# Temperature ceiling for dielectric nucleation from a physisorbed precursor

## Problem

I consider the start of dielectric growth on the basal plane of WSe₂ from a hafnium amide precursor. One cycle has three steps: a dose leaves molecules physisorbed on the plane, a purge of duration $t$ follows, and a coreactant then fixes the molecules that remain. I want the highest substrate temperature at which a prescribed fraction of the molecules lasts through the purge.

My model has four premises.

1. The plane is inert. A molecule forms no chemical bond with it and does not decompose before the coreactant arrives.
2. The molecules desorb independently of one another, each with the probability per unit time
$$k_d=\nu\,e^{-E/k_BT}.\tag{1}$$
Here $T$ is the absolute temperature and $k_B$ is Boltzmann's constant. The desorption energy per molecule $E$ and the prefactor $\nu$ are positive and depend on neither temperature nor coverage.
3. The temperature is uniform and constant during the purge. No molecule arrives from the gas in that time, and none that has desorbed returns.
4. The coreactant acts at the end of the purge and turns each remaining molecule into one fixed nucleus. There is no other source of nuclei.

The data are these.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Desorption energy on the plane | $E$ | 0.8 eV | assumed |
| Prefactor | $\nu$ | 10¹³ s⁻¹ | assumed |
| Purge duration | $t$ | 10 s | given |
| Fraction required to survive | $f$ | 0.5 | given |
| Proposed process temperature | $T_p$ | 400 K | given |
| Molecules per surface cell after the dose | $\theta_0$ | 0.1 | assumed |
| In-plane lattice constant of 2H-WSe₂ | $a$ | 3.282 Å | compiled value, arXiv:1605.07067 |
| Required density of nuclei | $n_*$ | 10¹³ cm⁻² | given |
| Density of strong sites, part (f) | $n_s$ | 10¹² cm⁻² | assumed |
| Desorption energy at a strong site, part (f) | $E_s$ | 1.3 eV | assumed |

I use the same lattice constant at every temperature, and $k_B$ = 8.617 × 10⁻⁵ eV/K. Every result that depends on an assumed entry belongs to the model system, not to a real precursor on real WSe₂.

**(a)** Derive the surviving fraction and the highest temperature at which at least a fraction $f$ survives. State when such a ceiling exists.

**(b)** Evaluate the ceiling. Find the surviving fraction 10 K above and below it, and the temperature interval over which survival falls from 0.9 to 0.1.

**(c)** Find how the ceiling moves for purges of 1 s and 100 s, for a change of 0.1 eV in $E$, and for a change of $\nu$ by a factor of 100 in either direction.

**(d)** At $T_p$, find the surviving fraction, the longest purge that retains the fraction $f$, and the smallest desorption energy that retains it with the given purge.

**(e)** Find the ceiling for reaching the density $n_*$ in one cycle and in 100 cycles.

**(f)** Add the strong sites and find the one-cycle ceiling and the density of nuclei at $T_p$.

## Solution

### (a) Survival and the ceiling

I write $n(s)$ for the mean number of adsorbed molecules per unit area at time $s$ after the start of the purge, and $n_0=n(0)$. In an interval $ds$ each molecule leaves with probability $k_d\,ds$, and by premise 3 nothing replaces it. Hence

$$\frac{dn}{ds}=-k_d\,n .$$

Premises 2 and 3 make $k_d$ constant during the purge, so integration from $s=0$ to $s=t$ gives $\ln[n(t)/n_0]=-k_dt$. The surviving fraction is

$$S\equiv\frac{n(t)}{n_0}=e^{-k_dt}=\exp\!\left(-\nu t\,e^{-E/k_BT}\right).\tag{2}$$

It is independent of $n_0$ because the rate equation is linear. I keep $S$ for the fraction that survives and $f$, with $0<f<1$, for the fraction I require.

A given molecule leaves between $s$ and $s+ds$ with probability $k_de^{-k_ds}\,ds$. Its mean residence time is therefore

$$\tau=\int_0^\infty s\,k_d\,e^{-k_ds}\,ds=\frac{1}{k_d},$$

and the exponent in (2) is the purge duration measured in residence times, $t/\tau$.

Differentiating (2) at fixed $t$, I find

$$\frac{\partial S}{\partial T}=-S\,k_dt\,\frac{E}{k_BT^2}<0 .$$

Survival thus falls strictly with temperature, from $S\to1$ as $T\to0$ to $S\to e^{-\nu t}$ as $T\to\infty$. The requirement $S\ge f$ can therefore bound the temperature from above but not from below.

To solve $S\ge f$, I take the logarithm of both sides and multiply by $-1$, which reverses the inequality:

$$\nu t\,e^{-E/k_BT}\le\ln(1/f).$$

Both sides are positive and dimensionless. I divide by $\nu t$, take the logarithm again and change sign once more. Each step is reversible, so $S\ge f$ is equivalent to

$$\frac{E}{k_BT}\ge\Lambda,\qquad \Lambda\equiv\ln\frac{\nu t}{\ln(1/f)} .\tag{3}$$

The sign of $\Lambda$ separates two cases. If $\nu t\le\ln(1/f)$, then $\Lambda\le0$ and (3) holds at every temperature, since its left side is positive. There is then no ceiling: even the high-temperature limit $e^{-\nu t}$ is at least $f$.

If $\nu t>\ln(1/f)$, then $\Lambda>0$ and I can divide by it. At least a fraction $f$ survives when $T\le T_c$, and less than $f$ survives when $T>T_c$, where

$$\boxed{\,T_c=\frac{E}{k_B\Lambda}=\frac{E}{k_B\ln\!\left[\nu t/\ln(1/f)\right]}\,}\tag{4}$$

This is the ceiling under premises 1 to 3 and the condition $\nu t>\ln(1/f)$. Premise 4 makes it a ceiling for nucleation, because the density of nuclei formed in the cycle is then $n_0S$. The ratio $E/k_B$ is a temperature and $\Lambda$ is a pure number, so (4) has the unit kelvin.

### (b) Value of the ceiling and width of the drop

I first form the two dimensionless quantities inside the logarithm:

- $\nu t$ = (10¹³ s⁻¹)(10 s) = 1.00 × 10¹⁴
- $\ln(1/f)$ = 0.6931

The first exceeds the second, so a ceiling exists. The remaining steps are

- $\Lambda$ = ln(1.443 × 10¹⁴) = 32.60
- $E/k_B$ = (0.8 eV)/(8.617 × 10⁻⁵ eV/K) = 9284 K
- $T_c$ = (9284 K)/32.60 = **284.7 K**, or 11.6 °C

I check this by putting $T_c$ back into the rate law. The thermal energy is $k_BT_c$ = 24.54 meV, and (1) gives $k_d$ = 0.0693 s⁻¹, or $\tau$ = 14.4 s. The purge lasts 0.693 residence times, and (2) returns $S$ = 0.500, as required.

For temperatures on either side of the ceiling I eliminate $\nu t$ and $E$ from (2). The definitions in (3) and (4) give $\nu t=e^{\Lambda}\ln(1/f)$ and $E/k_BT=\Lambda T_c/T$, so

$$k_dt=\ln(1/f)\,e^{\Lambda(1-T_c/T)},\qquad S=f^{\,\exp[\Lambda(1-T_c/T)]} .\tag{5}$$

At 10 K below the ceiling, (5) gives $S$ = 0.809. At 10 K above it, (5) gives $S$ = 0.123.

Equation (4), read as a function $T_c(f)$, is the inverse of the survival curve, so it also gives the width of the drop. I take $f_1$ = 0.9 and $f_2$ = 0.1, with the corresponding values $\Lambda_1$ and $\Lambda_2$ from (3). The product $\nu t$ cancels in their difference:

$$\Lambda_1-\Lambda_2=\ln\frac{\ln(1/f_2)}{\ln(1/f_1)} .$$

The interval is then

$$\Delta T=T_c(f_2)-T_c(f_1)=\frac{E}{k_B}\,\frac{\Lambda_1-\Lambda_2}{\Lambda_1\Lambda_2}.\tag{6}$$

Here $\Lambda_1$ = 34.49, $\Lambda_2$ = 31.40 and $\Lambda_1-\Lambda_2$ = 3.084. With $E/k_B$ = 9284 K, I obtain $\Delta T$ = **26.4 K**. Survival falls from $f_1$ at 269.2 K to $f_2$ at 295.6 K, an interval equal to 9.3 % of $T_c$.

### (c) Dependence on the purge and on the assumed parameters

From (4), $\ln T_c=\ln(E/k_B)-\ln\Lambda$. From (3),

$$d\Lambda=\frac{d\nu}{\nu}+\frac{dt}{t}+\frac{df}{f\ln(1/f)} .$$

Combining the two gives

$$\frac{dT_c}{T_c}=\frac{dE}{E}-\frac{1}{\Lambda}\left[\frac{d\nu}{\nu}+\frac{dt}{t}+\frac{df}{f\ln(1/f)}\right].\tag{7}$$

Stronger binding raises the ceiling. A larger prefactor, a longer purge or a larger required fraction lowers it. A small relative change in $\nu$ or $t$ enters with the weight $1/\Lambda$ = 0.0307, whereas the same relative change in $E$ enters with weight 1.

For the three purge durations and three required fractions, (4) gives these ceilings.

| Purge (s) | $T_c$ (K) for $f$ = 0.9 | $T_c$ (K) for $f$ = 0.5 | $T_c$ (K) for $f$ = 0.1 |
|---|---|---|---|
| 1 | 288.5 | 306.4 | 319.0 |
| 10 | 269.2 | 284.7 | 295.6 |
| 100 | 252.3 | 266.0 | 275.4 |

At $f$ = 0.5, shortening the purge from 10 s to 1 s raises the ceiling by 21.6 K. Lengthening it to 100 s lowers the ceiling by 18.8 K.

Compared with the given purge of 10 s, the purge of 1 s moves the drop in survival to higher temperature and widens it slightly, while that of 100 s moves it to lower temperature and narrows it. The figure shows this by plotting $S$ from (2) against $T$, with $E$ = 0.8 eV and $\nu$ = 10¹³ s⁻¹ held fixed. Each curve falls from nearly 1 to nearly 0 within a few tens of kelvin and crosses the line $f$ = 0.5 at its own ceiling, marked for the given purge at $T_c$ = 284.7 K.

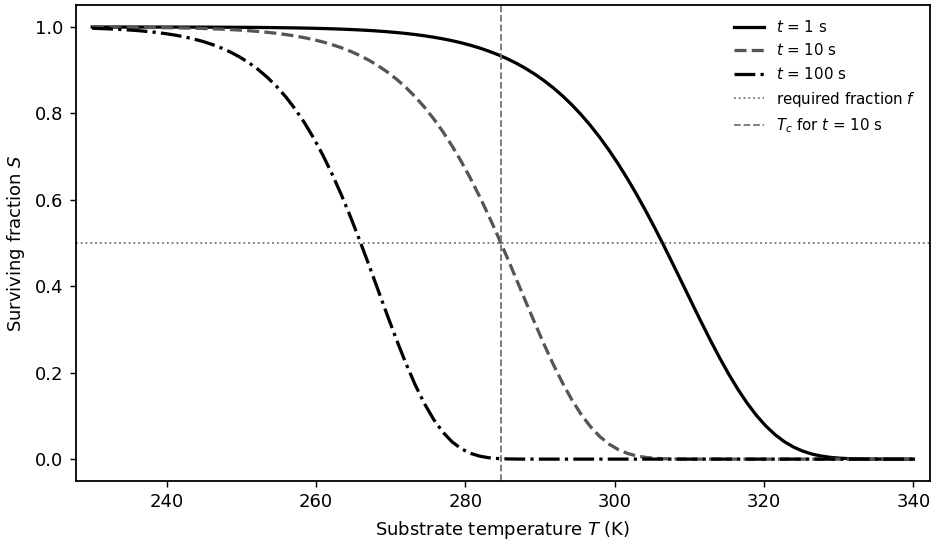

The ceiling is proportional to $E$, because $\Lambda$ does not contain $E$. A finite change $\Delta E$ therefore shifts it by $\Delta E/(k_B\Lambda)$, which for $\Delta E$ = 0.1 eV is **35.6 K**.

Multiplying $\nu$ by a factor $r$ adds $\ln r$ to $\Lambda$. Provided that $\Lambda+\ln r>0$, the new ceiling is

$$T_c'=T_c\,\frac{\Lambda}{\Lambda+\ln r}.\tag{8}$$

A prefactor 100 times larger gives **249.5 K**, and one 100 times smaller gives **331.6 K**.

The shift in (8) is undone if $E$ is multiplied by $(\Lambda+\ln r)/\Lambda$, that is, raised by $k_BT_c\ln r$. For $r$ = 100 this increment is 0.113 eV. One ceiling at one purge duration therefore does not fix $E$ and $\nu$ separately. Ceilings at two durations $t_1$ and $t_2$ with the same $f$ do fix them, since (4) makes $1/T_c$ linear in $\ln t$:

$$\frac{1}{T_c(t_2)}-\frac{1}{T_c(t_1)}=\frac{k_B}{E}\ln\frac{t_2}{t_1}.$$

This relation determines $E$, and (4) then determines $\nu$.

### (d) The proposed process temperature

The temperature $T_p$ = 400 K lies above the ceiling found in (b). From (1) and (2) I obtain, in order,

- $k_BT_p$ = 34.47 meV and $E/k_BT_p$ = 23.21
- $k_d$ = (10¹³ s⁻¹)(8.33 × 10⁻¹¹) = 833 s⁻¹
- $\tau=1/k_d$ = 1.20 ms
- $k_dt$ = (833 s⁻¹)(10 s) = 8330

I state the surviving fraction by its logarithm: $\log_{10}S=-k_dt/\ln 10$ = **−3616**.

To recover the fraction $f$ at this temperature, I can solve the condition $k_dt\le\ln(1/f)$ for the duration instead of the temperature:

$$t\le t_{\max}=\tau\ln(1/f)=\frac{\ln(1/f)}{\nu}\,e^{E/k_BT_p}.\tag{9}$$

This gives $t_{\max}$ = (1.20 ms)(0.693) = **0.832 ms**. The given purge is longer by a factor of 1.20 × 10⁴.

Alternatively I keep the purge and the prefactor and solve (3) for the energy:

$$E\ge E_{\min}=k_BT_p\,\Lambda=E\,\frac{T_p}{T_c}.\tag{10}$$

In the last expression $E$ and $T_c$ are the values of part (b). The result is $E_{\min}$ = (34.47 meV)(32.60) = **1.12 eV**. An increase of 0.324 eV in the desorption energy thus has the same effect on survival at $T_p$ as shortening the purge by the factor just found.

### (e) A required density of nuclei

The surface cell of the hexagonal lattice is a rhombus of side $a$ and angle $\pi/3$. Its area is $A=(\sqrt3/2)\,a^2$, and the dose leaves the density $n_0=\theta_0/A$. With the compiled lattice constant,

- $A$ = 9.328 Å² = 9.328 × 10⁻¹⁶ cm²
- $n_0$ = 0.1/(9.328 × 10⁻¹⁶ cm²) = 1.07 × 10¹⁴ cm⁻²

By premise 4, one cycle produces $n_0S$ nuclei per unit area. The target $n_0S\ge n_*$ is the requirement of part (a) with $f=n_*/n_0$, which is admissible because $n_*<n_0$. Equation (4) becomes

$$T_1=\frac{E}{k_B\ln\!\left[\nu t/\ln(n_0/n_*)\right]}.\tag{11}$$

Here $n_*/n_0$ = 0.0933, $\ln(n_0/n_*)$ = 2.372 and $\Lambda$ = 31.37. Hence $T_1$ = (9284 K)/31.37 = **295.9 K**. It lies above the ceiling of part (b) because the required fraction is smaller.

For $N$ identical cycles I add a premise. Each dose puts the same density $n_0$ on the plane, whatever nuclei are already there; the nuclei neither vanish nor merge, and molecules that attach to an existing nucleus do not count as new ones. The contributions of the cycles then add to $Nn_0S$. The required fraction per cycle falls to $n_*/(Nn_0)$, and

$$T_N=\frac{E}{k_B\ln\!\left[\nu t/\ln(Nn_0/n_*)\right]}.\tag{12}$$

For $N$ = 100 I have $\ln(Nn_0/n_*)$ = 6.977 and $\Lambda$ = 30.29, so $T_N$ = **306.5 K**. The additional cycles raise the ceiling by 10.5 K.

The cycle number stands inside two logarithms in (12), and the purge duration inside one. Comparing (11) and (12), I see that $N$ cycles give the same ceiling as a single cycle whose purge is shorter by the factor

$$\frac{\ln(Nn_0/n_*)}{\ln(n_0/n_*)} .$$

For $N$ = 100 this factor is 2.94. At $T_p$ the target needs $N\ge n_*/(n_0S)$. With the survival found in (d), that means $\log_{10}N\ge$ 3615.

### (f) A second population on strong sites

I now represent defects by $n_s$ additional sites per unit area, each holding one molecule at the start of the purge. These molecules obey premises 2 to 4 with the same prefactor and with the desorption energy $E_s>E$. I assume that the two populations exchange no molecules during the purge. Each then decays according to its own form of (2), and one cycle gives

$$n_{\rm nuc}(T)=n_0S(T)+n_sS_s(T),\qquad S_s=\exp\!\left(-\nu t\,e^{-E_s/k_BT}\right).\tag{13}$$

Both terms fall strictly with temperature. Their sum runs from $n_0+n_s$ down to $(n_0+n_s)e^{-\nu t}$, and $n_*$ lies between these limits. The equation $n_{\rm nuc}=n_*$ therefore has a single root $T_*$, which is the new ceiling.

I can bracket this root with (4), using $0<S_s<1$ and the fact that $n_s<n_*$ for my data. At $T_1$ the plane by itself supplies $n_*$, so the total exceeds the target and $T_*>T_1$. At the temperature where the plane supplies $n_*-n_s$, the strong sites supply less than $n_s$, so the total falls short and $T_*$ lies lower. Hence

$$T_1<T_*<\frac{E}{k_B\ln\!\left\{\nu t/\ln\left[n_0/(n_*-n_s)\right]\right\}}.\tag{14}$$

The lower bound is 295.92 K. For the upper bound, $(n_*-n_s)/n_0$ = 0.0840 and $\Lambda$ = 31.33, which give 296.33 K. Solving (13) numerically for $n_{\rm nuc}=n_*$, I find $T_*$ = **296.33 K**. It agrees with the upper bound to the digits shown, since the exponent of $S_s$ has there the magnitude 7.8 × 10⁻⁹, which leaves $S_s$ close to 1.

The upper bound in (14) does not contain $E_s$. At this density, strong sites of any desorption energy raise the one-cycle ceiling by less than the width of the bracket, 0.41 K.

The strong sites have their own ceiling for retaining the fraction $f$ = 0.5. By the proportionality in (4) it is $T_cE_s/E$ = 462.7 K. This lies above $T_p$, in agreement with (10), since $E_s>E_{\min}$. At $T_p$ I obtain

- $E_s/k_BT_p$ = 37.71
- $\nu t\,e^{-E_s/k_BT_p}$ = 0.00418, so that $S_s$ = 0.9958
- $n_sS_s$ = (10¹² cm⁻²)(0.9958) = **9.96 × 10¹¹ cm⁻²**

The ratio of the two terms in (13) at this temperature follows from $\log_{10}[n_0S/(n_sS_s)]$ = −3614. The density of nuclei in the model at $T_p$ is therefore set by the strong sites, and it reaches 9.96 % of the target. For the strong sites to supply the whole target in one cycle at $T_p$, their density must satisfy $n_s\ge n_*/S_s$ = 1.004 × 10¹³ cm⁻², which is one site for every 107 surface cells.